\section*{Heavy- and light-hole dispersion of a strained GeSn layer along [101]}

\textbf{Question.} I have a Ge$_{0.92}$Sn$_{0.08}$ layer, coherent on Ge(001), and I want the two upper valence bands for $\mathbf k$ along $[101]$. With the split-off band left out, the problem is a $4\times4$ matrix, so I expected a quartic equation. Why does a single square root suffice, why is each branch doubly degenerate, and what does the formula give for my direction?

\bigskip
\textbf{Answer.} The quartic is the square of a quadratic. I show this in two ways: by squaring the matrix, and by taking traces in the orbital basis.

\subsection*{Conventions and result}

Energies are electron energies, so hole bands curve downwards. The zero is the valence edge of the unstrained layer. The axes are the cubic axes, with $z$ along the growth direction. The strain has $\varepsilon_{xx}=\varepsilon_{yy}$ and no shear components. Write $\kappa=\hbar^2/2m_0$, $K=\kappa k^2$ and
\begin{equation}
\begin{aligned}
Q&=Q_k+Q_s,\qquad Q_k=\kappa\gamma_2(k_x^2+k_y^2-2k_z^2),\qquad Q_s=b(\varepsilon_{zz}-\varepsilon_{xx}),\\
R&=\sqrt3\,\kappa\left[-\gamma_2(k_x^2-k_y^2)+2i\gamma_3k_xk_y\right],\\
S&=2\sqrt3\,\kappa\gamma_3(k_x-ik_y)k_z .
\end{aligned}
\end{equation}
The result is
\begin{equation}
E_\pm=a_v\,\mathrm{Tr}\,\varepsilon-\gamma_1K\pm\Lambda,\qquad
\Lambda=\sqrt{(Q_k+Q_s)^2+|R|^2+|S|^2},
\end{equation}
with each branch doubly degenerate.

\subsection*{Derivation 1: square the matrix}

Let $J_x,J_y,J_z$ be the dimensionless spin-3/2 matrices and $\{A,B\}=(AB+BA)/2$. The Luttinger Hamiltonian with the Bir--Pikus strain terms is $H=(a_v\mathrm{Tr}\,\varepsilon-\gamma_1K)\,\mathbb 1+D$, where
\begin{equation}
D=\sum_i\left(2\kappa\gamma_2k_i^2-b\,\varepsilon_{ii}\right)\left(J_i^2-\tfrac54\right)
+4\kappa\gamma_3\sum_{i<j}k_ik_j\{J_i,J_j\}.
\end{equation}
Because $J_x^2+J_y^2+J_z^2=15/4$,
\begin{equation}
J_{x,y}^2-\tfrac54=-\tfrac12\left(J_z^2-\tfrac54\right)\pm\tfrac12(J_x^2-J_y^2),
\end{equation}
with the upper sign for $x$. The diagonal terms of $D$ therefore combine to
\begin{equation}
-Q\left(J_z^2-\tfrac54\right)+\kappa\gamma_2(k_x^2-k_y^2)(J_x^2-J_y^2).
\end{equation}

In the basis $m=\tfrac32,\tfrac12,-\tfrac12,-\tfrac32$, the operator $J_z^2-\tfrac54$ is $\mathrm{diag}(1,-1,-1,1)$. The other elements needed are
\begin{equation}
\begin{aligned}
\langle\tfrac32|J_x^2-J_y^2|{-\tfrac12}\rangle&=\sqrt3, &
\langle\tfrac32|\{J_x,J_y\}|{-\tfrac12}\rangle&=-\tfrac{i\sqrt3}{2},\\
\langle\tfrac32|\{J_x,J_z\}|\tfrac12\rangle&=\tfrac{\sqrt3}{2}, &
\langle\tfrac32|\{J_y,J_z\}|\tfrac12\rangle&=-\tfrac{i\sqrt3}{2}.
\end{aligned}
\end{equation}
The elements of the first line recur between $m=\tfrac12$ and $m=-\tfrac32$. Those of the second line recur with opposite sign between $m=-\tfrac12$ and $m=-\tfrac32$, and vanish between $m=\tfrac12$ and $m=-\tfrac12$. Hence
\begin{equation}
D=\begin{pmatrix}
-Q&S&-R&0\\
S^*&Q&0&-R\\
-R^*&0&Q&-S\\
0&-R^*&-S^*&-Q
\end{pmatrix}.
\end{equation}

Now square it. Each diagonal element of $D^2$ is $Q^2+|R|^2+|S|^2$. The elements above the diagonal cancel in pairs:
\begin{equation}
\begin{aligned}
(D^2)_{12}&=-QS+SQ=0, & (D^2)_{13}&=QR-RQ=0,\\
(D^2)_{14}&=-SR+RS=0, & (D^2)_{23}&=-S^*R+RS^*=0,\\
(D^2)_{24}&=-QR+RQ=0, & (D^2)_{34}&=-QS+SQ=0.
\end{aligned}
\end{equation}
Those below vanish because $D^2$ is Hermitian. So $D^2=\Lambda^2\,\mathbb 1$, and every eigenvalue of $D$ is $+\Lambda$ or $-\Lambda$. Since $\mathrm{tr}\,D=0$, the two signs occur equally often, twice each. Adding the scalar part of $H$ gives the result.

\subsection*{Derivation 2: orbitals, Kramers pairs and two traces}

This route starts from the three valence orbitals $X,Y,Z$ with spin and needs no $4\times4$ matrix. To second order in $k$ and first order in strain, cubic symmetry gives the orbital matrix $(a_v\mathrm{Tr}\,\varepsilon-\gamma_1K)\,\mathbb 1+h$, where $h$ is real, symmetric and traceless:
\begin{equation}
\begin{aligned}
h_{ii}&=-6\kappa\gamma_2\left(k_i^2-\tfrac13k^2\right)+3b\left(\varepsilon_{ii}-\tfrac13\mathrm{Tr}\,\varepsilon\right),\\
h_{ij}&=-6\kappa\gamma_3k_ik_j\qquad(i\neq j).
\end{aligned}
\end{equation}
The parameters are those of the first route. By the Wigner--Eckart theorem, $h$ acts within $j=3/2$ as $c\sum_{ij}h_{ij}J_iJ_j$ with one constant $c$. For $h=\mathrm{diag}(-1,-1,2)$ the state $m=3/2$, built from $X+iY$ with spin up, has energy $-1$, while the sum gives $3$. Thus $c=-1/3$, which turns the coefficients of $h$ into those of $D$.

Spin--orbit coupling separates $j=3/2$ from $j=1/2$. With the orbital angular momentum $(L_a)_{ij}=-i\epsilon_{aij}$ and the Pauli matrices $\sigma_a$, the projector on $j=3/2$ is
\begin{equation}
\Pi=\tfrac23+\tfrac13\,\mathbf L\cdot\boldsymbol\sigma ,
\end{equation}
because $\mathbf L\cdot\boldsymbol\sigma$ equals $1$ for $j=3/2$ and $-2$ for $j=1/2$. Leaving out the split-off band means diagonalising $\Pi h\Pi$ in the four-dimensional space.

\emph{Degeneracy.} Let $\Theta=i\sigma_y\mathcal C$, with $\mathcal C$ complex conjugation in the real orbital basis. At fixed $\mathbf k$ this is time reversal combined with inversion. It commutes with the real matrix $h$. It also commutes with $\Pi$, since both $\mathbf L$ and $\boldsymbol\sigma$ change sign. As $\Theta^2=-1$, levels come in Kramers pairs, so four states give two pairs.

\emph{First trace.} The Pauli matrices are traceless, so $\mathrm{tr}(\Pi h)=\tfrac43\,\mathrm{tr}\,h=0$. The pairs lie at $+\Lambda$ and $-\Lambda$ for some $\Lambda\ge0$.

\emph{Second trace.} Terms linear in $\boldsymbol\sigma$ drop out, which leaves
\begin{equation}
4\Lambda^2=\mathrm{tr}(\Pi h\Pi h)=\tfrac89\,\mathrm{tr}\,h^2+\tfrac29\sum_a\mathrm{tr}(L_ahL_ah).
\end{equation}
From $\sum_a(L_a)_{ij}(L_a)_{kl}=-\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}$, the last sum is $-\mathrm{tr}\,h^2+(\mathrm{tr}\,h)^2=-\mathrm{tr}\,h^2$. Therefore
\begin{equation}
\Lambda^2=\tfrac16\,\mathrm{tr}\,h^2 .
\end{equation}

It remains to insert $h$. Its diagonal is $(-Q+\delta,\,-Q-\delta,\,2Q)$ with $\delta=-3\kappa\gamma_2(k_x^2-k_y^2)$, so
\begin{equation}
\Lambda^2=Q^2+3\kappa^2\gamma_2^2(k_x^2-k_y^2)^2+12\kappa^2\gamma_3^2(k_x^2k_y^2+k_y^2k_z^2+k_z^2k_x^2).
\end{equation}
The second term and the $k_x^2k_y^2$ term make up $|R|^2$; the other two make up $|S|^2$. This is the same square root.

\subsection*{What each route assumes}

Both routes assume an averaged crystal with the cubic symmetry of diamond before strain, terms up to $k^2$ and first order in strain, no magnetic field, and no coupling to $j=1/2$.

\begin{itemize}
\item \textbf{Derivation 1} takes the spin-3/2 Hamiltonian as its premise. The degeneracy is an output of $D^2=\Lambda^2\,\mathbb 1$ and $\mathrm{tr}\,D=0$; no symmetry theorem is invoked.
\item \textbf{Derivation 2} takes the orbital matrix and the spin--orbit projector as its premises. It uses time reversal and inversion as inputs to obtain the pairs, after which two traces fix the energies.
\end{itemize}

\subsection*{Your direction}

For $[101]$, $k_x=k_z=k/\sqrt2$ and $k_y=0$. Then $Q_k=-\gamma_2K/2$, $|R|^2=3\gamma_2^2K^2/4$ and $|S|^2=3\gamma_3^2K^2$, so
\begin{equation}
E_\pm=a_v\mathrm{Tr}\,\varepsilon-\gamma_1K\pm\sqrt{Q_s^2-\gamma_2Q_sK+(\gamma_2^2+3\gamma_3^2)K^2}.
\end{equation}
For $Q_s<0$ and $\gamma_2>0$ the radicand grows with $K$, so the branches move apart. At $k=0$ the upper one is $m=\pm3/2$, the heavy-hole pair. Expanding the root to first order in $K$ gives the edge masses $m_0/(\gamma_1\mp\gamma_2/2)$ for $E_\pm$.

For numbers, take a model layer whose lattice parameter is assumed to be $1+\eta x$ times that of Ge, with $x=$ 0.08 and an assumed $\eta=$ 0.15. Coherence gives $\varepsilon_{xx}=-\eta x/(1+\eta x)$, or −1.19\%. The free surface gives $\varepsilon_{zz}=-2(C_{12}/C_{11})\varepsilon_{xx}$. I assume that the layer has the elastic constants of Ge, $C_{11}=$ 129 GPa and $C_{12}=$ 48 GPa (compiled values, R\aa sander 2015), so $\varepsilon_{zz}$ is 0.882\%. The other assumed parameters are $\gamma_1=$ 15, $\gamma_2=$ 5, $\gamma_3=$ 6.5, $a_v=$ 1.2 eV and $b=$ −2.5 eV.

In this model $Q_s$ is −51.7 meV, and the edges at $k=0$ are split by $2|Q_s|$, or 103 meV. At $k=$ 0.3 nm$^{-1}$ along $[101]$, $E_+$ is 3.80 meV and $E_-$ is −142 meV. The upper edge mass along $[101]$ is 0.0800 $m_0$. Setting $Q_s=0$ instead gives $m_0/(\gamma_1-\sqrt{\gamma_2^2+3\gamma_3^2})$, or 0.373 $m_0$, so in the model the strain makes the upper band edge lighter in this direction.

The plot below shows $E_\pm$ along $[101]$ for the model layer with $x=$ 0.08, together with the branches for $Q_s=0$ at the same $a_v\mathrm{Tr}\,\varepsilon$. Without $Q_s$ the two branches touch at $k=0$; with it they are separated there, and the upper one falls more steeply with $k$ than its $Q_s=0$ counterpart.

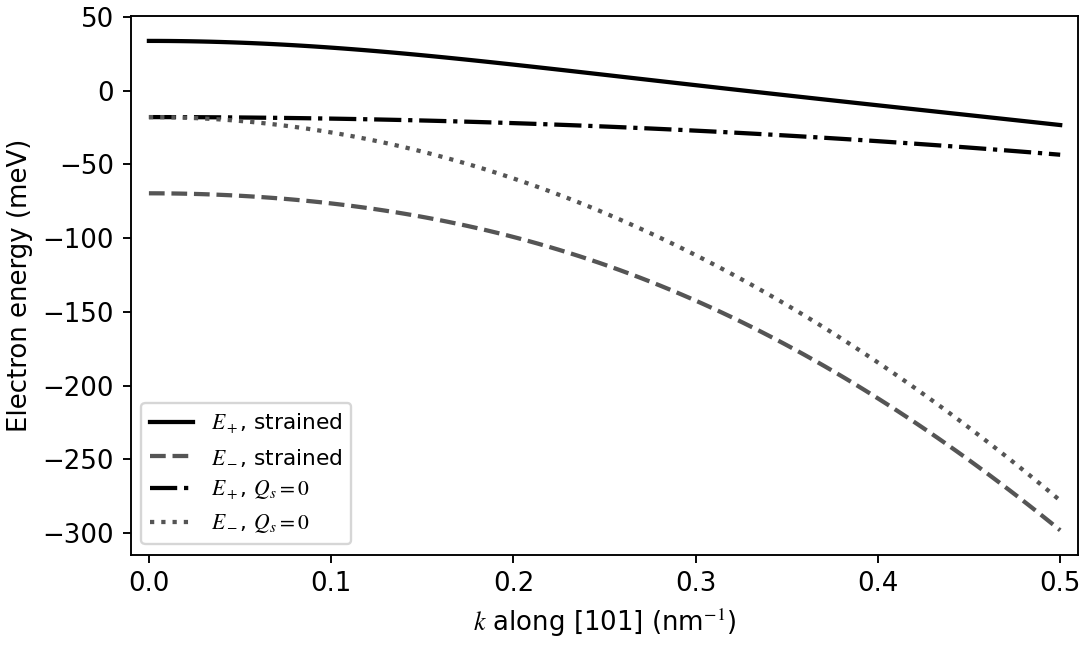

The character of the upper branch also follows from $D$. With $\tau=J_z^2-\tfrac54$, the matrix gives $D\tau+\tau D=-2Q\,\mathbb 1$. In any normalised state of the upper pair this reads $2\Lambda\langle\tau\rangle=-2Q$, so the weight on $m=\pm3/2$ is $(1-Q/\Lambda)/2$. At the same $k$ it is 91.2 \%.